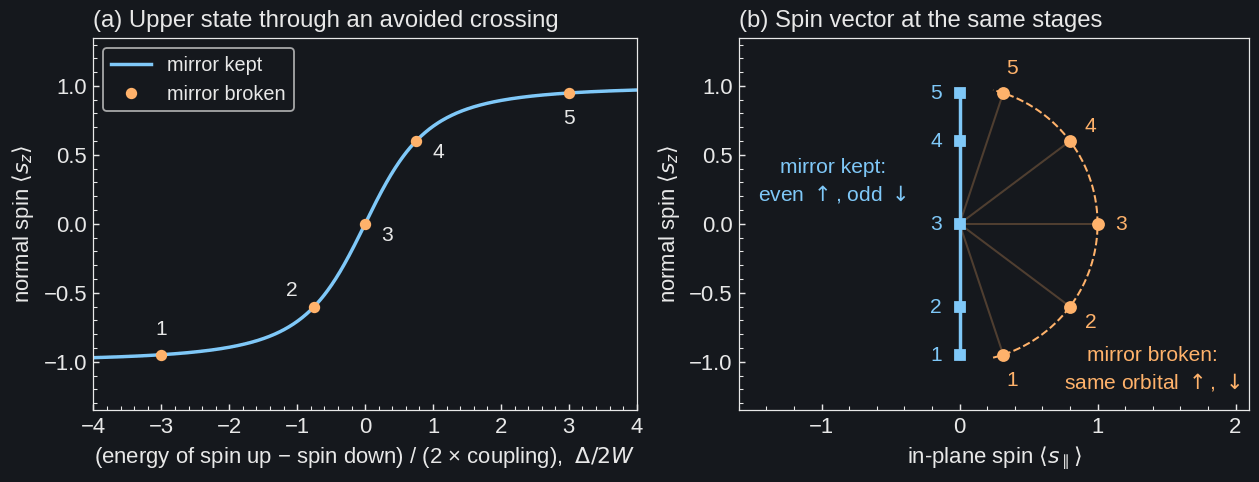

The figure has two panels side by side on a dark background. Both have the same vertical axis, the normal spin $\langle s_z\rangle$: the average spin perpendicular to a crystal layer, scaled so that a fully polarized spin has length 1. Positive values mean up, negative values down.

In the left panel, the horizontal axis runs from −4 to 4. It shows $\Delta/2W$, where $\Delta$ is the energy of a spin-up state minus that of a spin-down state, and $W$ is the strength of the coupling between them. A light blue curve, labelled "mirror kept", rises from left to right in a smooth S. It starts just above −1, is steepest where it passes through zero at the centre, and flattens just below +1. Five orange dots, labelled "mirror broken" and numbered 1 to 5 from left to right, lie exactly on the curve. Dots 1 and 5 are on the flat ends, at −3 and 3; dots 2 and 4 are on the steep part, at −0.75 and 0.75; dot 3 is at the centre.

The right panel shows the same five stages, but its horizontal axis is the in-plane spin $\langle s_\parallel\rangle$. Now the colours separate. The blue stages are squares on a vertical line at zero in-plane spin, with 1 at the bottom and 5 at the top. The orange stages are dots on a dashed arc that bulges to the right, like the right half of a circle with its ends cut off just short of the vertical line. Faint straight spokes join the origin to the orange dots. Each blue square has its orange partner at exactly the same height, across a horizontal gap. The gap is about 0.3 at stage 1, 0.8 at stage 2 and a full unit at stage 3, where the blue square sits on the origin. It then narrows again in the same steps.

**Following one electron**

Put an electron in the upper of two coupled states and shift their energies slowly, so that it stays in the upper one. This two-state model describes an avoided crossing: the levels approach, but the coupling keeps them apart. At stage 1 the spin-down state is higher in energy, so the electron is mostly spin down. At stage 5 it is mostly spin up. In between, it has to change over, and the right panel shows two ways of doing so.

Take the orange route first. Here the two states share the same orbital and differ only in spin. The layer's horizontal mirror symmetry, reflection through its middle plane, would forbid any coupling between them, so it must be broken, for instance by a substrate on one side. The electron's spin then turns like the hand of a clock. At stage 4 the spoke reaches about 0.8 sideways and 0.6 upwards, and

$$\sqrt{0.8^2+0.6^2}=1.$$

The spin has lost none of its length. The other spokes are equally long, so the electron passes from down to up by rotating through the plane.

On the blue route the mirror is intact. The electron now mixes two different orbitals: one that is even under the reflection, with spin up, and one that is odd, with spin down. Spin–orbit coupling can mix this pair without breaking the mirror. The spin never leaves the vertical line. It shrinks, vanishes at stage 3 and grows again in the opposite direction.

**What the gap measures**

Compare the two partners at stage 4. Their equal height, 0.6, means that both are 80% spin up and 20% spin down, since $0.8-0.2=0.6$. The same holds at every stage: equal heights, equal weights. So the weights can't be what holds the partners apart.

The gap comes from interference between the up and down parts, which is what makes in-plane spin. That is why it is widest at stage 3, where the two parts are equally strong, and narrow near the ends, where one part is almost absent. But the parts can interfere in a spin average only as far as their orbitals overlap. On the orange route the orbitals are identical and the overlap is complete. On the blue route an even and an odd orbital are orthogonal, so the overlap is zero, and the square stays on the line.

At the blue stage 3, then, the electron hasn't become spinless. If you first found it in the even orbital, its spin would certainly be up; in the odd orbital, certainly down. The spin has become entangled with the orbital, and the average over both orbitals is zero. At the orange stage 3, by contrast, there is one in-plane direction along which the result is certain.

**Reading a new case from the gap**

Suppose the mirror is broken and the two orbitals overlap only by half. Where does stage 4 go? The weights fix its height at 0.6, and the overlap carries it halfway across the gap, to 0.4. Its distance from the origin is

$$\sqrt{0.4^2+0.6^2}\approx0.72,$$

so this spin has both turned and shortened.

A detector sensitive only to normal spin sees heights alone, and can't tell any of these routes apart. One that also records in-plane spin sees how far across the gap the electron lies, and so how much its two orbitals overlap. Stage 3, with the widest gap, shows this most clearly.